# Why does a failing implanter get the extra variability $(1+c_r^2)\,A(1-A)\,m/t$?

**Question**

I plan capacity around an ion implanter that stops whenever its source filament fails. In my notes, run times between failures are exponential, the availability is $A$, and repairs have mean $m$ and squared variation $c_r^2$. A job with natural mean time $t$ and natural squared variation $c_0^2$ then has

$$t_e=\frac{t}{A},\qquad c_e^2=c_0^2+(1+c_r^2)\,A(1-A)\,\frac{m}{t}.$$

The mean makes sense to me. The second formula doesn't. Why is $c_0^2$ not changed by the failures, where does the "1+" come from, and why $A(1-A)$ rather than just $1-A$? Is there a model small enough to solve by hand in which I can see every term?

---

**Answer**

Two possible implant times and two possible repair times are enough. In that model the whole distribution of the effective time can be written down, and its mean and variance reproduce both of your formulas term by term.

Throughout, "squared variation" means variance divided by the square of the mean.

## The model

The premises are:

1. **Job.** The natural implant time $T_0$ is $t_1$ with probability $w$ and $t_2$ with probability $1-w$.
2. **Failures.** The filament fails while it is implanting. The implant time between failures is exponential with mean $f$, so the failure rate is $\lambda=1/f$ per unit of implant time. Idle time and repair time do not count.
3. **Repairs.** A repair takes $r_1$ with probability $p$ (spare filament at hand) and $r_2$ with probability $1-p$ (spare to be fetched).
4. **Resumption.** After a repair the implant continues from where it stopped, and no work is lost.
5. **Independence.** Natural times, run times and repair times are independent of each other.

A job starts on a working tool. Its effective time $T$ runs from the start of the implant to its end, repairs included.

A quantity with one possible value has zero variance. Two values each for the implant and the repair are therefore the fewest that make both $c_0^2$ and $c_r^2$ nonzero.

The symbols in your formulas become

$$t=w t_1+(1-w)t_2,\qquad c_0^2=\frac{w(1-w)(t_2-t_1)^2}{t^2},$$

$$m=p r_1+(1-p)r_2,\qquad c_r^2=\frac{p(1-p)(r_2-r_1)^2}{m^2}.$$

Availability is the long-run fraction of non-idle time spent implanting. One cycle has a mean run $f$ and a mean repair $m$, so

$$A=\frac{f}{f+m}=\frac{1}{1+\lambda m},\qquad\text{hence}\qquad \lambda m=\frac{1-A}{A}.$$

For numbers, take these assumed parameters of a model implanter:

| Quantity | Assumed value |
|---|---|
| $t_1$, $t_2$ | 1200 s, 2400 s |
| $w$ | 0.75 |
| $r_1$, $r_2$ | 2000 s, 10000 s |
| $p$ | 0.8 |
| $f$ | 32400 s |

They give $t=$ 1500 s, $c_0^2=$ 0.120, $m=$ 3600 s, $c_r^2=$ 0.790 and $A=$ 0.900.

## The full distribution

Exponential runs have no memory. However long the filament has already burned, the remaining run at the start of a job is exponential with mean $f$. The number of failures during an implant of length $t_i$ is therefore Poisson with mean $\lambda t_i$.

Each failure independently leads to a short or a long repair. By the splitting property of the Poisson distribution, the number $j$ of short repairs and the number $k$ of long repairs are independent Poisson variables with means $\lambda p t_i$ and $\lambda(1-p)t_i$. With $w_1=w$ and $w_2=1-w$,

$$P(i,j,k)=w_i\,e^{-\lambda t_i}\,\frac{(\lambda p t_i)^j}{j!}\,\frac{[\lambda(1-p)t_i]^k}{k!},\qquad T=t_i+j r_1+k r_2 .$$

This is the closed solution of the model. Its first entries are:

| Repairs in the job | $T$ if $T_0=t_1$ (s) | Probability | $T$ if $T_0=t_2$ (s) | Probability |
|---|---|---|---|---|
| none | 1200 | 0.723 | 2400 | 0.232 |
| one short | 3200 | 0.0214 | 4400 | 0.0138 |
| one long | 11200 | 0.00535 | 12400 | 0.00344 |

Jobs with two or more repairs have the remaining probability, 0.00115.

## Mean and variance

First fix the natural time at $t_i$. A Poisson variable has variance equal to its mean, so

$$E[T\mid t_i]=t_i+\lambda t_i\,[p r_1+(1-p)r_2]=t_i(1+\lambda m)=\frac{t_i}{A},$$

$$\operatorname{Var}[T\mid t_i]=\lambda t_i\,[p r_1^2+(1-p)r_2^2]=\lambda t_i\,m^2(1+c_r^2).$$

The last step uses the fact that a mean square is the squared mean plus the variance.

Now average over the two natural times. The mean is $t_e=t/A$. The total variance is the variance of the conditional mean plus the mean of the conditional variance:

$$\operatorname{Var}[T]=\underbrace{\frac{c_0^2t^2}{A^2}}_{\text{different implants}}+\underbrace{\lambda t\,m^2(1+c_r^2)}_{\text{different outages}} .$$

Insert $\lambda m=(1-A)/A$ in the second term and divide by $t_e^2=t^2/A^2$:

$$c_e^2=c_0^2+\frac{A^2}{t^2}\,t\,m\,(1+c_r^2)\,\frac{1-A}{A}
=c_0^2+(1+c_r^2)\,A(1-A)\,\frac{m}{t}.$$

That is your formula. As a check that bypasses this algebra, the distribution $P(i,j,k)$ can be summed directly, with up to eight repairs of each kind:

| | Direct sum over $P(i,j,k)$ | General statement |
|---|---|---|
| Effective mean (s) | 1666.7 | 1666.7 |
| Squared variation $c_e^2$ | 0.50667 | 0.50667 |

Of this $c_e^2$, the implants contribute 0.120 and the outages 0.387. The standard deviation of the effective time is 1186 s.

The mean describes no individual job here. It lies between $t_1$ and $t_2$, while any job that meets a failure takes at least $t_1+r_1$, which is longer than $t_2$.

## Your three questions

**Why is $c_0^2$ unchanged?** An implant that is twice as long collects twice as many failures on average. The conditional mean is $t_i/A$, so failures stretch the differences between implants by $1/A$. They stretch the overall mean by the same factor, and the ratio stays put. The *variance* from the implants does grow, by $1/A^2$.

**Where does the "1+" come from?** Let $N$ be the number of failures in a job of fixed natural time. Given $N$, the total repair time has mean $Nm$ and variance $N m^2c_r^2$. Therefore

$$\operatorname{Var}[\text{repair time}]=\underbrace{E[N]\,m^2c_r^2}_{\text{unequal repairs}}+\underbrace{\operatorname{Var}[N]\,m^2}_{\text{unequal counts}} .$$

For Poisson counts $\operatorname{Var}[N]=E[N]$, which turns the sum into $E[N]\,m^2(c_r^2+1)$. The 1 is the randomness of *how many* failures a job meets. It remains even if every repair takes the same time.

**Why $A(1-A)$?** Measured against the *natural* mean, the outage variance is

$$\frac{\lambda t\,m^2(1+c_r^2)}{t^2}=(1+c_r^2)\,\frac{1-A}{A}\,\frac{m}{t}.$$

Squared variation is measured against the *effective* mean, which brings in another factor $A^2$ and leaves $A(1-A)$. At fixed $m$, $t$ and $c_r^2$ the outage term peaks at $A=1/2$. Below that, the variance still rises as $A$ falls, but the squared mean rises faster.

The plot below shows the outage variance divided by $t^2$ and by $t_e^2$ as the availability varies, with $m=$ 3600 s, $t=$ 1500 s and $c_r^2=$ 0.790 held fixed. The two curves nearly meet close to $A=1$. Toward small $A$ the first keeps rising, while the second turns over at $A=1/2$.

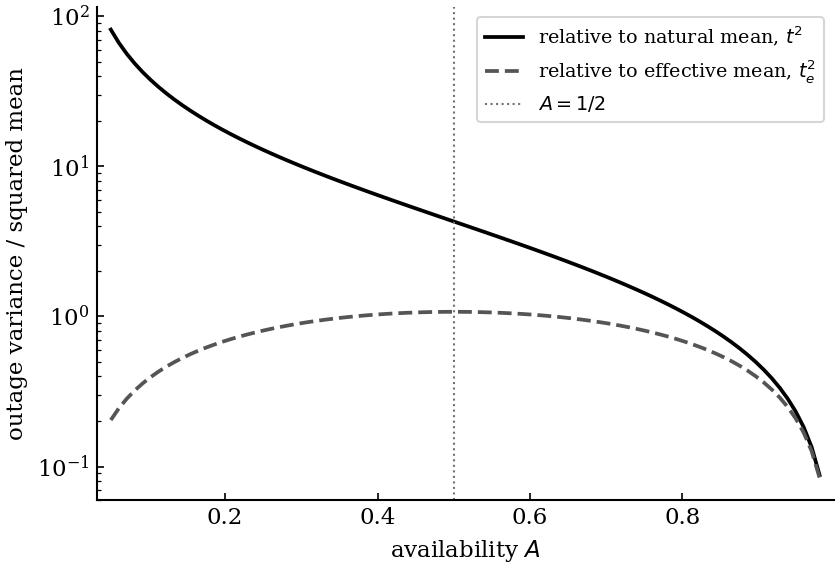

## From two values to any distribution

The derivation used the two-point distributions through their means and variances. Let $T_0$ be any positive random time with finite variance, and let repairs have any distribution with finite variance. Keep the premises on failures, resumption and independence. Then

$$E[T\mid T_0]=\frac{T_0}{A},\qquad \operatorname{Var}[T\mid T_0]=\lambda T_0\,m^2(1+c_r^2),$$

and averaging over $T_0$ gives the same $t_e$ and $c_e^2$.

The small model also reaches every combination of parameters in the general statement. To get a prescribed mean $t$ and squared variation $c_0^2$, choose

$$t_1=t\left(1-c_0\sqrt{\frac{1-w}{w}}\right),\qquad t_2=t\left(1+c_0\sqrt{\frac{w}{1-w}}\right).$$

The weighted deviations cancel, and the weighted squares add up to $c_0^2t^2$. Both times are positive if $w>c_0^2/(1+c_0^2)$, and such a $w<1$ exists for every finite $c_0^2$. The same construction works for repairs. As far as $t_e$ and $c_e^2$ are concerned, the two-value model is thus as general as the formula.

A quite different case gives an independent comparison. Let the natural time be exponential with mean $t$ and the repair exponential with mean $m$, so that $c_0^2=c_r^2=1$. The job is then a Markov chain with two states, "implanting" and "under repair", which ends by leaving the first. With

$$B=\begin{pmatrix}\frac{1}{t}+\lambda&-\lambda\\-\frac{1}{m}&\frac{1}{m}\end{pmatrix},\qquad
B^{-1}=\begin{pmatrix}t&\lambda t m\\ t&m+\lambda t m\end{pmatrix},$$

the mean times to completion from the two states are the components of $B^{-1}\mathbf 1$, where $\mathbf 1$ is the column of ones. The mean squares are those of $2B^{-2}\mathbf 1$. Starting in "implanting",

$$E[T]=\frac{t}{A},\qquad E[T^2]=2\left(\frac{t^2}{A^2}+\lambda t m^2\right),\qquad c_e^2=1+(1+1)\,A(1-A)\,\frac{m}{t}.$$

The general statement with $c_0^2=c_r^2=1$ says the same.

## What the exponential run time does

Replace the exponential run by a fixed run of length $f$, longer than $t_2$, and let every repair start a fresh run. Suppose a job begins at a uniformly random point of a run, independently of its natural time. It then meets one failure with probability $\lambda t_i$ and otherwise none. The mean count is as before, but

$$\operatorname{Var}[N]=\lambda t_i(1-\lambda t_i).$$

The conditional variance loses $(\lambda t_i m)^2$. Averaging with $E[T_0^2]=t^2(1+c_0^2)$ and dividing by $t^2/A^2$ gives

$$c_{\text{fixed}}^2=c_e^2-(1-A)^2(1+c_0^2).$$

For the numbers above this is 0.4955 instead of 0.5067. The mean is still $t/A$. So the exponential assumption enters your second formula through the variance of the failure count.

## Same availability, different queue

Multiply $r_1$, $r_2$ and $f$ by a common factor $s$. Then $A$, $t_e$ and $c_r^2$ do not change, but $m$ becomes $sm$, and the outage term shrinks by the factor $s$. With an assumed $s=$ 0.25, meaning more frequent but shorter stops, $c_e^2$ drops from 0.507 to 0.217.

This matters for waiting. Let jobs arrive in a Poisson stream, independent of implants and failures, and be served one at a time in order of arrival. Failure counts in separate stretches of implant time are independent, so if the natural times of successive jobs are independent, their effective times are too. The Pollaczek–Khinchine formula then gives the mean wait before the implant starts,

$$W=\frac{u}{1-u}\;\frac{1+c_e^2}{2}\;t_e,$$

where $u<1$ is the arrival rate times $t_e$. At an assumed $u=$ 0.85:

| Outages | $A$ | $t_e$ (s) | $c_e^2$ | $W$ (s) |
|---|---|---|---|---|
| original | 0.900 | 1667 | 0.507 | 7115 |
| shorter, more frequent | 0.900 | 1667 | 0.217 | 5745 |

Both implanters have the same capacity $1/t_e$. The one with long, rare outages has the longer mean queue time, and the difference comes entirely from the factor $m/t$ in your formula.